Shear a zinc-blende crystal of lattice constant $a$ by tilting two cube axes towards each other, and its two sublattices can still slide apart along the third by a distance $\xi$, in units of shear × $a/4$. In a Keating model, where springs resist bond stretching (constant $\alpha$) and bond bending (constant $\beta$), each choice of $\xi$ costs a stiffness

$$C(\xi)=\frac{\alpha(1-\xi)^2+\beta(1+\xi)^2}{a}.$$

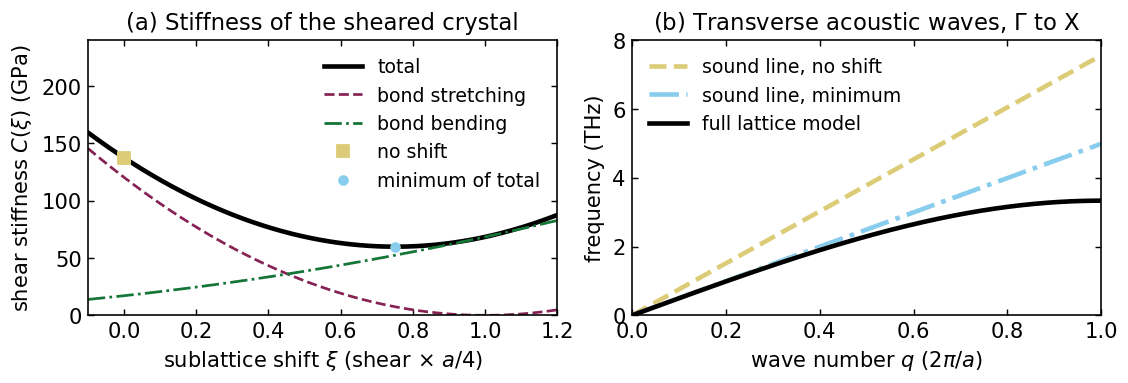

The crystal settles where $C$ is lowest. In (a) that is not where the dashed and green curves cross, but farther right, where their slopes cancel: $\xi=(\alpha-\beta)/(\alpha+\beta)$.

Now turn the settings. With $\alpha=\beta$ the minimum sits at zero shift. Raising $\alpha$ alone drives it towards $\xi=1$, where bonds keep their length to first order. The green curve stays put, so its height at $\xi=1$ is a ceiling: no bond, however stiff against stretching, can lift this relaxed stiffness above it.

Panel (b) tests the relaxation with waves that make this same shear. Their speed scales as $\sqrt{C}$, so the square of the ratio of the two straight lines' heights at the right edge should match the ratio of the two marked stiffnesses in (a): about 2.3. The full lattice model moves both sublattices freely, and near $q=0$ its curve picks out one of those lines. It bends away later, as the wavelength approaches the atomic spacing.

Timing: the run behind this took 0.04 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
